\section*{Ozone-limited strip rate under a continuously fed spinning water film}

\subsection*{Statement}

A horizontal wafer coated with resist turns at angular speed $\omega$ about its vertical axis. Water of kinematic viscosity $\nu$ is fed near the axis at volume rate $Q$ and flows outward as a thin film in ozone gas. Let $r$ be the distance from the axis, $z$ the height above the resist surface, $D$ the diffusion coefficient of ozone in water, $C_s$ the ozone concentration in the water at the free surface, and $N$ the amount of ozone consumed per volume of resist removed. The film thickness is
\begin{equation}
h(r)=\left(\frac{3\nu Q}{2\pi\omega^{2}r^{2}}\right)^{1/3},
\label{h}
\end{equation}
and, once the ozone profile has developed, the resist surface recedes at the speed
\begin{equation}
v_\infty(r)=\frac{D\,C_s}{N\,h(r)}
=\frac{D\,C_s}{N}\left(\frac{2\pi\omega^{2}r^{2}}{3\nu Q}\right)^{1/3}
\propto \omega^{2/3}\,r^{2/3}\,Q^{-1/3}.
\label{v}
\end{equation}

The development of the profile is measured from a radius $r_0$, where the water arrives free of ozone. With $h_0=h(r_0)$, define the dimensionless contact variable
\begin{equation}
\sigma(r)=\frac{\pi D}{4Q}\left(\frac{r^{2}}{h}-\frac{r_0^{2}}{h_0}\right).
\label{sigma}
\end{equation}
The speed at $r>r_0$ is $v=v_\infty F(\sigma)$, where, for $\sigma\ge 1/(4\pi^2)$,
\begin{equation}
F=1-B_1e^{-\lambda_1\sigma}+\rho,\qquad
|\rho|\le 32\,\pi^{4}e^{-8\pi^{2}\sigma}.
\label{F}
\end{equation}
The two constants are $\lambda_1=$ 26.97 and $B_1=$ 1.845. Formula \eqref{v} is thus the limit of large $\sigma$, and \eqref{F} gives the shortfall at finite $\sigma$.

\subsection*{Premises}

\begin{enumerate}
\item The flow is steady, axisymmetric and laminar. The water is Newtonian with constant properties, does not slip at the resist, and bears no shear stress at its free surface. Evaporation is left out, so $Q$ is the same at each radius.
\item In the frame turning with the wafer, the centrifugal acceleration $\omega^2r$ is balanced by viscous friction across the film. Radial pressure gradients, fluid inertia and the Coriolis acceleration are dropped. The last two are estimated below.
\item The film is thin compared with $r$, so diffusion along the radius is dropped against diffusion across the film.
\item The free surface is saturated: $C=C_s$ at $z=h$. Ozone does not decompose within the water.
\item Ozone reacts instantly at the resist: $C=0$ at $z=0$. All ozone arriving there contributes to removal, with the constant consumption $N$.
\item The resist surface is treated as flat and at rest while the flow and the ozone profile are computed.
\end{enumerate}

\subsection*{Proof}

\paragraph{Film thickness.}
Let $u(r,z)$ be the radial velocity. Premise 2 gives
\begin{equation}
\nu\,\frac{\partial^2u}{\partial z^2}=-\omega^2r,\qquad
u(r,0)=0,\qquad \left.\frac{\partial u}{\partial z}\right|_{z=h}=0 .
\end{equation}
Integrating once from the free surface gives $\partial u/\partial z=\omega^2r(h-z)/\nu$. A second integration from the resist gives
\begin{equation}
u=\frac{\omega^{2}r}{\nu}\left(hz-\frac{z^{2}}{2}\right).
\label{u}
\end{equation}
The volume rate through a cylinder of radius $r$ is therefore
\begin{equation}
Q=2\pi r\int_0^h u\,dz
=\frac{2\pi\omega^2r^2}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)
=\frac{2\pi\omega^{2}r^{2}h^{3}}{3\nu}.
\label{Q}
\end{equation}
Solving for $h$ yields \eqref{h}. In particular $h\propto r^{-2/3}$.

\paragraph{Streamlines.}
Put $\eta=z/h(r)$, which runs from 0 at the resist to 1 at the free surface, and define
\begin{equation}
w(\eta)=\eta-\frac{\eta^2}{2},\qquad
u=\frac{\omega^2rh^2}{\nu}\,w(\eta).
\end{equation}
The flow between the resist and height $z$, divided by $2\pi$, is the stream function
\begin{equation}
\Psi=r\int_0^z u\,dz'=\frac{Q}{2\pi}\,G(\eta),\qquad
G(\eta)=\frac{3\eta^2-\eta^3}{2},
\end{equation}
where \eqref{Q} was used. Conservation of volume makes the vertical velocity $W=-(1/r)\,\partial\Psi/\partial r$, while $u=(1/r)\,\partial\Psi/\partial z$. Since $\Psi$ depends on position through $\eta$ alone,
\begin{equation}
u\frac{\partial\eta}{\partial r}+W\frac{\partial\eta}{\partial z}
=\frac{Q\,G'(\eta)}{2\pi r}
\left(\frac{\partial\eta}{\partial z}\frac{\partial\eta}{\partial r}
-\frac{\partial\eta}{\partial r}\frac{\partial\eta}{\partial z}\right)=0 .
\end{equation}
Each streamline keeps its value of $\eta$: the water layers thin in the same proportion as the whole film.

\paragraph{Ozone profile.}
With premises 3 and 4, ozone obeys
\begin{equation}
u\frac{\partial C}{\partial r}+W\frac{\partial C}{\partial z}
=D\frac{\partial^2C}{\partial z^2}.
\end{equation}
Regard $C$ as a function of $r$ and $\eta$. The preceding result removes the terms with $\partial C/\partial\eta$ on the left, which leaves
\begin{equation}
u\left.\frac{\partial C}{\partial r}\right|_{\eta}
=\frac{D}{h^2}\frac{\partial^2C}{\partial\eta^2}.
\label{cd}
\end{equation}
The linear profile $C=C_s\eta$ makes both sides zero and meets both boundary conditions. It therefore solves the convective problem, although the film moves and thins.

The ozone flux into the resist for this profile is $D\,\partial C/\partial z|_{z=0}=DC_s/h$. Removal at speed $v$ consumes ozone at the rate $Nv$ per area. Equating the two,
\begin{equation}
Nv_\infty=\frac{DC_s}{h},
\end{equation}
and inserting \eqref{h} gives \eqref{v}. The exponents follow from the factor $(\omega^2r^2/Q)^{1/3}$.

\paragraph{Ozone balance.}
The ozone carried outward by the water in the linear profile is
\begin{equation}
2\pi r\int_0^h uC\,dz
=QC_s\int_0^1 3\,w(\eta)\,\eta\,d\eta=\frac58\,QC_s .
\end{equation}
It does not depend on $r$. Hence, in the developed region, the ozone entering through each ring of free surface equals the ozone consumed on the resist below it.

\paragraph{Approach to the linear profile.}
Insert $u=\omega^2rh^2w/\nu$ into \eqref{cd} and choose $\sigma$ such that
\begin{equation}
\frac{d\sigma}{dr}=\frac{D\nu}{\omega^2rh^4},\qquad \sigma(r_0)=0 .
\end{equation}
By \eqref{Q}, $\nu/(\omega^2h^3)=2\pi r^2/(3Q)$, so the derivative equals $2\pi Dr/(3Qh)$. Because $r^2/h\propto r^{8/3}$, we have $d(r^2/h)/dr=8r/(3h)$, and integration gives \eqref{sigma}.

Write $C=C_s(\eta+\theta)$. The deviation $\theta$ satisfies
\begin{equation}
w\frac{\partial\theta}{\partial\sigma}
=\frac{\partial^2\theta}{\partial\eta^2},\qquad
\theta(\sigma,0)=\theta(\sigma,1)=0,\qquad
\theta(0,\eta)=-\eta ,
\end{equation}
the last condition expressing the ozone-free arrival. Separation of variables leads to
\begin{equation}
\varphi_n''+\lambda_nw\varphi_n=0,\qquad
\varphi_n(0)=\varphi_n(1)=0,\qquad n=1,2,\dots
\label{sl}
\end{equation}
The weight $w$ is continuous and positive for $0<\eta\le1$. Sturm--Liouville theory then supplies positive, increasing eigenvalues and a complete set of functions orthogonal with weight $w$. Thus
\begin{equation}
\theta=\sum_{n=1}^{\infty}a_n\varphi_n(\eta)e^{-\lambda_n\sigma},\qquad
a_n=-\frac{\int_0^1w\eta\varphi_n\,d\eta}{\int_0^1w\varphi_n^2\,d\eta}.
\end{equation}
To evaluate the numerator, use \eqref{sl} and integrate by parts:
\begin{equation}
\int_0^1w\eta\varphi_n\,d\eta
=-\frac1{\lambda_n}\int_0^1\eta\varphi_n''\,d\eta
=-\frac1{\lambda_n}\Bigl[\eta\varphi_n'-\varphi_n\Bigr]_0^1
=-\frac{\varphi_n'(1)}{\lambda_n}.
\end{equation}
The speed is proportional to the slope $\partial C/\partial\eta$ at the resist. Relative to the linear profile this slope is
\begin{equation}
F=1+\left.\frac{\partial\theta}{\partial\eta}\right|_{\eta=0}
=1-\sum_{n=1}^{\infty}B_ne^{-\lambda_n\sigma},\qquad
B_n=-\frac{\varphi_n'(0)\,\varphi_n'(1)}
{\lambda_n\int_0^1w\varphi_n^2\,d\eta}.
\label{B}
\end{equation}
The first eigenfunction has no zero inside the interval. Its end slopes have opposite signs, so $B_1>0$ and the leading correction lowers the speed.

\paragraph{The first mode.}
Set $\xi=1-\eta$ and $\lambda=2\mu^2$. Then $w=(1-\xi^2)/2$, and \eqref{sl} becomes
\begin{equation}
\frac{d^2f}{d\xi^2}+\mu^2(1-\xi^2)f=0,\qquad f(0)=f(1)=0 .
\end{equation}
Insert $f=\xi e^{-\mu\xi^2/2}g(t)$ with $t=\mu\xi^2$. The factor $e^{-\mu\xi^2/2}$ first changes the equation into $p''-2\mu\xi p'+(\mu^2-\mu)p=0$ for $p=\xi g$. Since $p'=g+2tg'$ and $p''=2\mu\xi(3g'+2tg'')$, division by $4\mu\xi$ gives
\begin{equation}
t\,g''+\left(\frac32-t\right)g'-\frac{3-\mu}{4}\,g=0 .
\end{equation}
This is Kummer's equation. Its solution regular at $t=0$ is
\begin{equation}
g=M\!\left(\frac{3-\mu}{4},\frac32,t\right),\qquad
M(a,b,t)=\sum_{k=0}^{\infty}\frac{(a)_k}{(b)_k}\frac{t^k}{k!},
\end{equation}
with $(a)_0=1$ and $(a)_k=a(a+1)\cdots(a+k-1)$. It satisfies $f(0)=0$ and $f'(0)=1$. The condition at the resist, $\xi=1$, is
\begin{equation}
M\!\left(\frac{3-\mu}{4},\frac32,\mu\right)=0 .
\end{equation}
Its smallest positive root is $\mu_1=$ 3.6723, and $\lambda_1=2\mu_1^2$ has the value stated after \eqref{F}. Because $d/d\eta=-d/d\xi$, the product of end slopes in \eqref{B} is $f'(0)f'(1)=f'(1)$. Therefore
\begin{equation}
B_1=-\frac{f'(1)}{\lambda_1\int_0^1\frac12(1-\xi^2)f^2\,d\xi},
\end{equation}
\begin{equation}
f'(1)=\frac{\mu_1(3-\mu_1)}{3}\,e^{-\mu_1/2}\,
M\!\left(\frac{7-\mu_1}{4},\frac52,\mu_1\right).
\end{equation}
The second line uses $dM(a,b,t)/dt=(a/b)M(a+1,b+1,t)$ and the vanishing of $M$ at the root. Evaluation gives the stated $B_1$.

\paragraph{Bound on the remaining modes.}
Normalise $\int_0^1w\varphi_n^2\,d\eta=1$. Multiplying \eqref{sl} by $\varphi_n$ and integrating gives $\int_0^1\varphi_n'^2\,d\eta=\lambda_n$. The Cauchy--Schwarz inequality then yields $|\varphi_n|\le\lambda_n^{1/2}$. Since $w\le1/2$, equation \eqref{sl} implies $|\varphi_n''|\le\lambda_n^{3/2}/2$. By Rolle's theorem $\varphi_n'$ vanishes somewhere in the interval, whose length is 1, so
\begin{equation}
|\varphi_n'|\le\frac{\lambda_n^{3/2}}2,\qquad
|B_n|\le\frac{\lambda_n^2}{4}.
\end{equation}

Replacing $w$ by its upper bound $1/2$ lowers every eigenvalue or leaves it unchanged, by the min--max principle. The replaced problem has eigenvalues $2\pi^2n^2$, hence $\lambda_n\ge2\pi^2n^2$. These bounds also make the series for $\theta$ and its derivatives converge uniformly for $\sigma$ above any positive value, which justifies the termwise slope in \eqref{B}.

The function $x^2e^{-x\sigma}$ decreases for $x\ge2/\sigma$. If $\sigma\ge1/(4\pi^2)$, this covers $x\ge8\pi^2$, and so all modes with $n\ge2$:
\begin{equation}
|\rho|\le\sum_{n=2}^{\infty}\frac{\lambda_n^2}{4}e^{-\lambda_n\sigma}
\le\sum_{n=2}^{\infty}\pi^4n^4e^{-2\pi^2n^2\sigma}.
\end{equation}
The ratio of the second term to the first in the last sum is at most $(3/2)^4e^{-5/2}<1/2$, and later ratios are smaller. The sum is therefore at most twice its first term, $16\pi^4e^{-8\pi^2\sigma}$. This proves \eqref{F}.

\paragraph{Size of the dropped accelerations.}
Let $\epsilon=\omega h^2/\nu$. At fixed $\eta$, $u\propto rh^2\propto r^{-1/3}$, so the acceleration along a streamline is $-u^2/(3r)$. At the free surface $u=\omega^2rh^2/(2\nu)$, and the magnitude of this acceleration divided by $\omega^2r$ is $\epsilon^2/12$.

The radial flow also drives an azimuthal velocity $V$ relative to the wafer, governed by $\nu\,\partial^2V/\partial z^2=2\omega u$, with $V=0$ at the resist and no shear at the free surface. Two integrations give
\begin{equation}
V(h)=-\frac{2\omega}{\nu}\int_0^hzu\,dz
=-\frac{5}{12}\frac{\omega^3rh^4}{\nu^2}.
\end{equation}
The radial Coriolis acceleration $2\omega V$ there, divided by $\omega^2r$, has magnitude $5\epsilon^2/6$. Both ratios, estimated from the leading flow, fall with radius as $h^4\propto r^{-8/3}$.

\subsection*{Illustration: hot water in ozone gas}

Consider a model film of water at 363~K under gas with an ozone partial pressure of 5000~Pa. The wafer makes 30 revolutions per second, the feed is 8~cm$^3$/s, and the speed is sought at $r=$ 100~mm. The water is taken to arrive free of ozone at $r_0=$ 50~mm.

The following model parameters are assumed: $\nu=$ 3 × 10⁻⁷~m$^2$/s, $D=$ 5 × 10⁻⁹~m$^2$/s, $N=$ 2 × 10⁴~mol/m$^3$, and a ratio $S=$ 0.1 of the ozone concentration in water to that in the gas at equilibrium. The ideal-gas law and Henry's law then give
\begin{equation}
C_s=\frac{S\,p}{R\,T},
\end{equation}
where $p$ is the ozone partial pressure, $R$ the gas constant and $T$ the absolute temperature. The result is $C_s=$ 0.166~mol/m$^3$.

With $\omega=$ 188~s$^{-1}$, equation \eqref{h} gives $h=$ 14.8~$\mu$m, and \eqref{v} gives $v_\infty=$ 2.80~nm/s. The contact variable is $\sigma=$ 0.280, which meets the condition of \eqref{F}. The leading shortfall $B_1e^{-\lambda_1\sigma}$ is 9.7 × 10⁻⁴, and the bound on $|\rho|$ is 7.9 × 10⁻⁷. The shortfall is below one per cent, so the developed profile describes this radius to that accuracy within the premises.

The leading shortfall falls steadily with radius and drops below one per cent near $r=$ 89~mm, where the bound on $|\rho|$ is already much smaller. Both are plotted as fractions of $v_\infty$ against $r$, with the feed held at 8~cm$^3$/s, the rotation at 30 revolutions per second, the ozone-free arrival at $r_0=$ 50~mm, and $\nu$ and $D$ as assumed above.

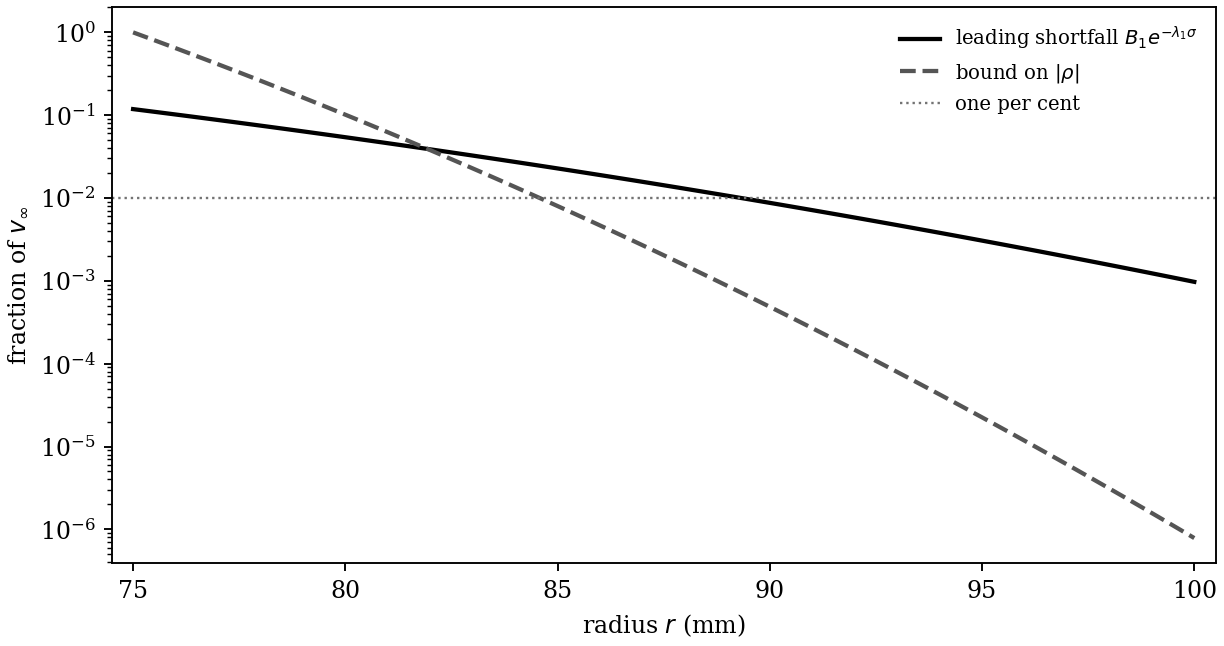

The Coriolis ratio $5\epsilon^2/6$ is 0.10 at $r_0$ and 0.016 at $r$. The ratio of the recession speed to the diffusion speed $D/h$ is $v_\infty h/D=C_s/N=$ 8.3 × 10⁻⁶, which measures the resist motion set aside in premise 6.

Including the leading shortfall, the model resist recedes at 2.80~nm/s. At this constant speed a layer 1~$\mu$m thick is removed at the chosen radius in 357~s.